\section{The Klein--Gordon current for two waves on a ring}

\subsection{Conventions and general statement}

A free particle of spin 0 and mass $m>0$ is described by a complex scalar wavefunction $\phi(\mathbf r,t)$ that obeys the Klein--Gordon equation
\begin{equation}
\frac{1}{c^2}\,\partial_t^2\phi-\nabla^2\phi+\frac{m^2c^2}{\hbar^2}\,\phi=0 .
\label{kg}
\end{equation}
An asterisk denotes complex conjugation. For a real momentum $\mathbf p$ the symbol $E=+\sqrt{p^2c^2+m^2c^4}$ is the positive root, and $\varepsilon=\pm E$ carries a sign. The plane wave $N\exp[i(\mathbf p\cdot\mathbf r-\varepsilon t)/\hbar]$ solves \eqref{kg} for both signs. It is called a positive-frequency wave for $\varepsilon=+E$ and a negative-frequency wave for $\varepsilon=-E$.

The density and the current are defined by
\begin{equation}
\rho=\frac{i\hbar}{2mc^2}\left(\phi^*\partial_t\phi-\phi\,\partial_t\phi^*\right),\qquad
\mathbf j=\frac{\hbar}{2im}\left(\phi^*\nabla\phi-\phi\nabla\phi^*\right).
\label{def}
\end{equation}
Both are real. The integral of $\rho$ over space is called the charge, counted in units of the charge of the particle.

In the time derivative of $\rho$ the products of first derivatives cancel. Equation \eqref{kg} then replaces the second time derivatives, and its mass terms cancel as well:
\begin{equation}
\partial_t\rho=\frac{i\hbar}{2m}\left(\phi^*\nabla^2\phi-\phi\nabla^2\phi^*\right)=-\nabla\cdot\mathbf j .
\label{cont}
\end{equation}
With the metric signature $(+,-,-,-)$ and $x^0=ct$, the two definitions combine into
\begin{equation}
j^\mu=\frac{i\hbar}{2m}\left(\phi^*\partial^\mu\phi-\phi\,\partial^\mu\phi^*\right)=(c\rho,\mathbf j),\qquad \partial_\mu j^\mu=0 .
\label{four}
\end{equation}
Since $\phi$ is a scalar, $j^\mu$ is a four-vector. Inserting one plane wave into \eqref{def} gives
\begin{equation}
\rho=\frac{\varepsilon}{mc^2}\,|N|^2,\qquad \mathbf j=\frac{\mathbf p}{m}\,|N|^2 .
\label{plane}
\end{equation}
The density has the sign of the frequency, while the current has the direction of $\mathbf p$ for either sign. The ratio $\mathbf j/\rho=\mathbf pc^2/\varepsilon$ is therefore opposite to $\mathbf p$ for a negative-frequency wave.

\subsection{The two-wave model}

For a single plane wave, $\rho$ and $\mathbf j$ are constant, and both terms of the continuity equation vanish separately. At least two waves are needed for the charge density to change in time. The model takes one space dimension, closed into a ring of circumference $L=2\pi\hbar/p$ with $p>0$, and keeps the momenta $0$ and $p$:
\begin{equation}
\phi=A\,e^{-i\varepsilon_1t/\hbar}+B\,e^{i(px-\varepsilon_2t)/\hbar},\qquad
\varepsilon_1=\sigma_1mc^2,\quad \varepsilon_2=\sigma_2E .
\label{model}
\end{equation}
Here $\sigma_1$ and $\sigma_2$ are $+1$ or $-1$. The amplitudes $A$ and $B$ are taken real and non-negative, since a global phase and a shift of the origin of $x$ remove their phases.

With the angle $\theta=[px-(\varepsilon_2-\varepsilon_1)t]/\hbar$ the products in \eqref{def} are
\begin{equation}
\begin{aligned}
\phi^*\partial_t\phi&=-\frac{i}{\hbar}\left[\varepsilon_1A^2+\varepsilon_2B^2+AB\left(\varepsilon_2e^{i\theta}+\varepsilon_1e^{-i\theta}\right)\right],\\
\phi^*\partial_x\phi&=\frac{ip}{\hbar}\left[B^2+AB\,e^{i\theta}\right].
\end{aligned}
\label{products}
\end{equation}
Subtracting the complex conjugates gives the closed form
\begin{equation}
\begin{aligned}
\rho&=\frac{\varepsilon_1A^2+\varepsilon_2B^2+(\varepsilon_1+\varepsilon_2)AB\cos\theta}{mc^2},\\
j&=\frac{p}{m}\left(B^2+AB\cos\theta\right).
\end{aligned}
\label{closed}
\end{equation}
The derivatives of these two expressions are
\begin{equation}
\partial_t\rho=\frac{\varepsilon_2^2-\varepsilon_1^2}{\hbar mc^2}\,AB\sin\theta,\qquad
\partial_xj=-\frac{p^2}{\hbar m}\,AB\sin\theta .
\label{derivs}
\end{equation}
Because $\varepsilon_2^2-\varepsilon_1^2=p^2c^2$, their sum is zero for each of the four choices of signs.

The cosine integrates to zero over the ring. With $\gamma=E/mc^2$ the total charge is
\begin{equation}
Q=L\left(\sigma_1A^2+\sigma_2\gamma B^2\right).
\label{Q}
\end{equation}
It does not depend on time. It is a diagonal quadratic form in the amplitudes, and each diagonal element has the sign of its frequency.

The integrated form of the conservation law follows for the half ring $0\le x\le L/2$. The angles at its two ends differ by $\pi$, so that
\begin{equation}
\frac{d}{dt}\int_0^{L/2}\rho\,dx=j(0)-j(L/2)=\frac{2p}{m}\,AB\cos\frac{(\varepsilon_2-\varepsilon_1)t}{\hbar}.
\label{half}
\end{equation}
What one half of the ring gains, the other half loses.

\subsection{Two positive frequencies}

Let $\sigma_1=\sigma_2=+1$. The total charge \eqref{Q} is then positive for every nonzero $\phi$ of the model. The local density behaves differently. At $\theta=\pi$ it factorises:
\begin{equation}
\rho(\pi)=A^2+\gamma B^2-(1+\gamma)AB=(A-B)(A-\gamma B).
\label{factor}
\end{equation}
This is negative whenever $B<A<\gamma B$. Since $\gamma>1$ for $p>0$, such amplitudes exist at every nonzero momentum.

The deepest minimum relative to the mean density $\bar\rho=A^2+\gamma B^2$ follows from the ratio $r=A/B$:
\begin{equation}
\frac{\rho(\pi)}{\bar\rho}=1-\frac{(1+\gamma)\,r}{r^2+\gamma}\;\ge\;1-\frac{1+\gamma}{2\sqrt\gamma}=-\frac{(\sqrt\gamma-1)^2}{2\sqrt\gamma}.
\label{depth}
\end{equation}
The bound uses $r^2+\gamma\ge2r\sqrt\gamma$, with equality at $r=\sqrt\gamma$. There $A^2=\gamma B^2$, so the two waves carry equal charges. For $p\ll mc$ the leading term of the depth is $p^4/(32m^4c^4)$, which vanishes with the momentum.

Compared with $\gamma=2$, the larger values $\gamma=3$ and $\gamma=4$ give a negative density at $\theta=\pi$ over a wider range of amplitude ratios, and a deeper minimum. The figure shows $\rho(\pi)/\bar\rho$ against $r=A/B$ for two positive frequencies, with $\gamma$ held fixed along each curve. All three curves cross zero at $r=1$ and again at $r=\gamma$, with the lowest point at $r=\sqrt\gamma$ in between.

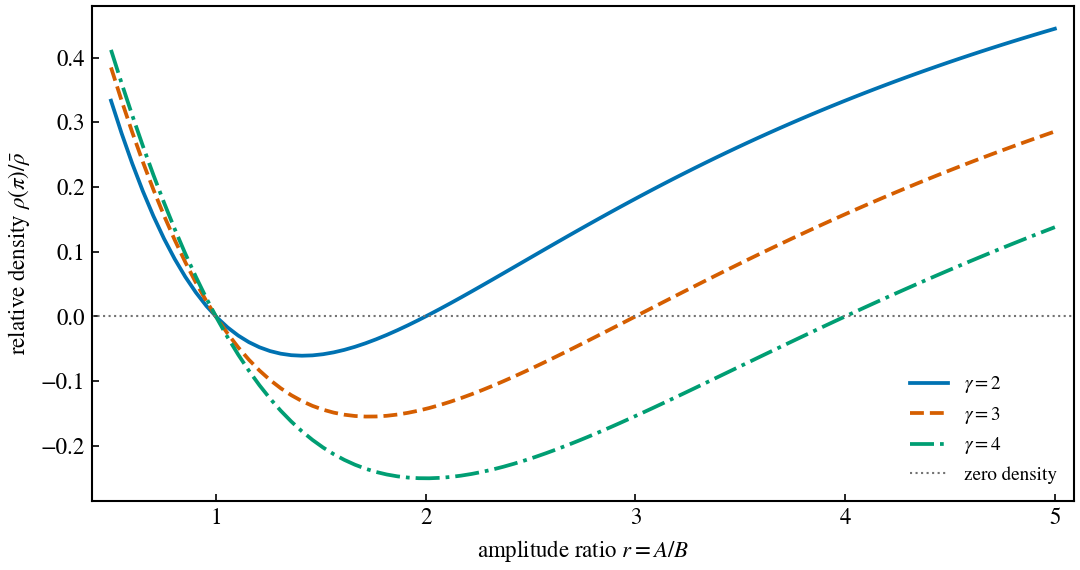

Normalised to $Q=1$, the optimal state has $A^2=1/(2L)$ and $B^2=1/(2\gamma L)$. With $v=pc^2/E$ it gives
\begin{equation}
L\rho=1+C\cos\theta,\qquad Lj=\frac v2\left(1+\sqrt\gamma\cos\theta\right),\qquad C=\frac{1+\gamma}{2\sqrt\gamma}>1 .
\label{optimal}
\end{equation}
The mean of $Lj$ is $v/2$, as expected for half a charge at rest and half a charge moving at $v$. The profile travels at the speed $u=(E-mc^2)/p$ without changing its shape.

The density vanishes at $\theta=\pi\pm\Delta$, where $\cos\Delta=1/C$, and it is negative between these angles. The negative interval takes up the fraction $\Delta/\pi$ of the ring and holds the charge
\begin{equation}
Q_-=\frac1{2\pi}\int_{\pi-\Delta}^{\pi+\Delta}(1+C\cos\theta)\,d\theta=\frac{\Delta-\tan\Delta}{\pi}<0 .
\label{Qminus}
\end{equation}
At the zeros of the density the current stays finite:
\begin{equation}
Lj(\pi\pm\Delta)=-\frac v2\,\frac{\gamma-1}{\gamma+1}.
\label{node}
\end{equation}
There $c^2\rho^2-j^2<0$, so the four-current is spacelike. A local velocity $j/\rho$ has no bound near these points.

\subsection{Opposite frequencies}

Now let $\sigma_1=+1$ and $\sigma_2=-1$, with the amplitudes of \eqref{optimal} unchanged. The two waves carry charges $+1/2$ and $-1/2$, and $Q=0$. From \eqref{closed},
\begin{equation}
L\rho=-\frac{\gamma-1}{2\sqrt\gamma}\cos\theta,\qquad
Lj=\frac v2\left(1+\sqrt\gamma\cos\theta\right),\qquad
\theta=\frac{px+(E+mc^2)t}{\hbar}.
\label{neutral}
\end{equation}
A nonzero wavefunction can thus have zero total charge. The mean of $Lj$ is still $v/2$, because the charge $-1/2$ moves with the velocity $-v$. The profile travels towards negative $x$ at the speed $(E+mc^2)/p$. This exceeds $c$, since $E>pc$. The continuity equation holds here too, because \eqref{derivs} contains the squares of the frequencies.

\subsection{Numbers for a model kaon}

The numerical case is a model charged kaon, treated as a free, structureless particle of spin 0. Its momentum is $p=$ 500 MeV/$c$, and its rest energy is assumed to be $mc^2=$ 490 MeV. The results below are those of the model with this assumed value.

The energy is $E=$ 700 MeV, so that $\gamma=$ 1.43 and $v/c=$ 0.714. The ring has the circumference $L=$ 2.48 fm. By \eqref{plane} a single wave of momentum $p$ has $\rho/|N|^2=$ 1.43 for positive frequency and the same magnitude with a minus sign for negative frequency. In both cases $j/(c|N|^2)=p/(mc)=$ 1.02.

For the optimal state with two positive frequencies, \eqref{optimal} and \eqref{node} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
angle & $L\rho$ & $Lj/c$\\
\hline
$\theta=0$ & 2.02 & 0.784\\
$\theta=\pi\pm\Delta$ & $0$ & $-$0.0630\\
$\theta=\pi$ & $-$0.0160 & $-$0.0697\\
\hline
\end{tabular}
\end{center}

The negative interval covers 5.65\% of the ring. Its charge has the magnitude 0.0600\% of the total charge and the opposite sign. The profile moves at $u=$ 0.420$\,c$. By integration of \eqref{half}, the charge in the half ring is $1/2+(C/\pi)\sin[(E-mc^2)t/\hbar]$. It oscillates between 0.177 and 0.823, while the total stays at 1.

For the neutral state \eqref{neutral} the density oscillates with the amplitude $L|\rho|_{\max}=$ 0.179, and the profile moves at a speed of 2.38$\,c$.

\subsection{Comparison with the general statement}

Setting $A=0$ in \eqref{closed} returns $\rho=\varepsilon_2B^2/mc^2$ and $j=pB^2/m$, which is the plane-wave result \eqref{plane} in one dimension. The interference term adds the local exchange of charge required by \eqref{cont}.

The same calculation covers any finite sum of distinct plane waves $N_a\exp[i(\mathbf p_a\cdot\mathbf r-\varepsilon_at)/\hbar]$. With $\theta_{ab}=[(\mathbf p_b-\mathbf p_a)\cdot\mathbf r-(\varepsilon_b-\varepsilon_a)t]/\hbar$,
\begin{equation}
\begin{aligned}
\rho&=\sum_{a,b}\frac{\varepsilon_a+\varepsilon_b}{2mc^2}\,N_a^*N_b\,e^{i\theta_{ab}},\\
\mathbf j&=\sum_{a,b}\frac{\mathbf p_a+\mathbf p_b}{2m}\,N_a^*N_b\,e^{i\theta_{ab}} .
\end{aligned}
\label{pairs}
\end{equation}
In $\partial_t\rho+\nabla\cdot\mathbf j$ each pair is multiplied by
\begin{equation}
\frac{i}{2m\hbar}\left[p_b^2-p_a^2-\frac{\varepsilon_b^2-\varepsilon_a^2}{c^2}\right]=0 ,
\label{pairzero}
\end{equation}
because both waves satisfy $\varepsilon^2=p^2c^2+m^2c^4$. Conservation therefore holds pair by pair, and the two-wave model contains the complete mechanism.

On the ring, integration over $x$ removes all pairs with different momenta. Two distinct waves of equal momentum have opposite frequencies, and their factor $\varepsilon_a+\varepsilon_b$ is zero. What remains is
\begin{equation}
Q=L\sum_a\frac{\varepsilon_a}{mc^2}\,|N_a|^2 ,
\label{Qgen}
\end{equation}
which extends \eqref{Q} to any finite number of waves. The total charge is positive on sums of positive-frequency waves, negative on sums of negative-frequency waves, and of either sign on mixtures. The local density is indefinite even within the positive-frequency sums, as \eqref{factor} shows. Hence $\rho$ is a conserved charge density, but it cannot be a probability density for position, which would have to be non-negative everywhere.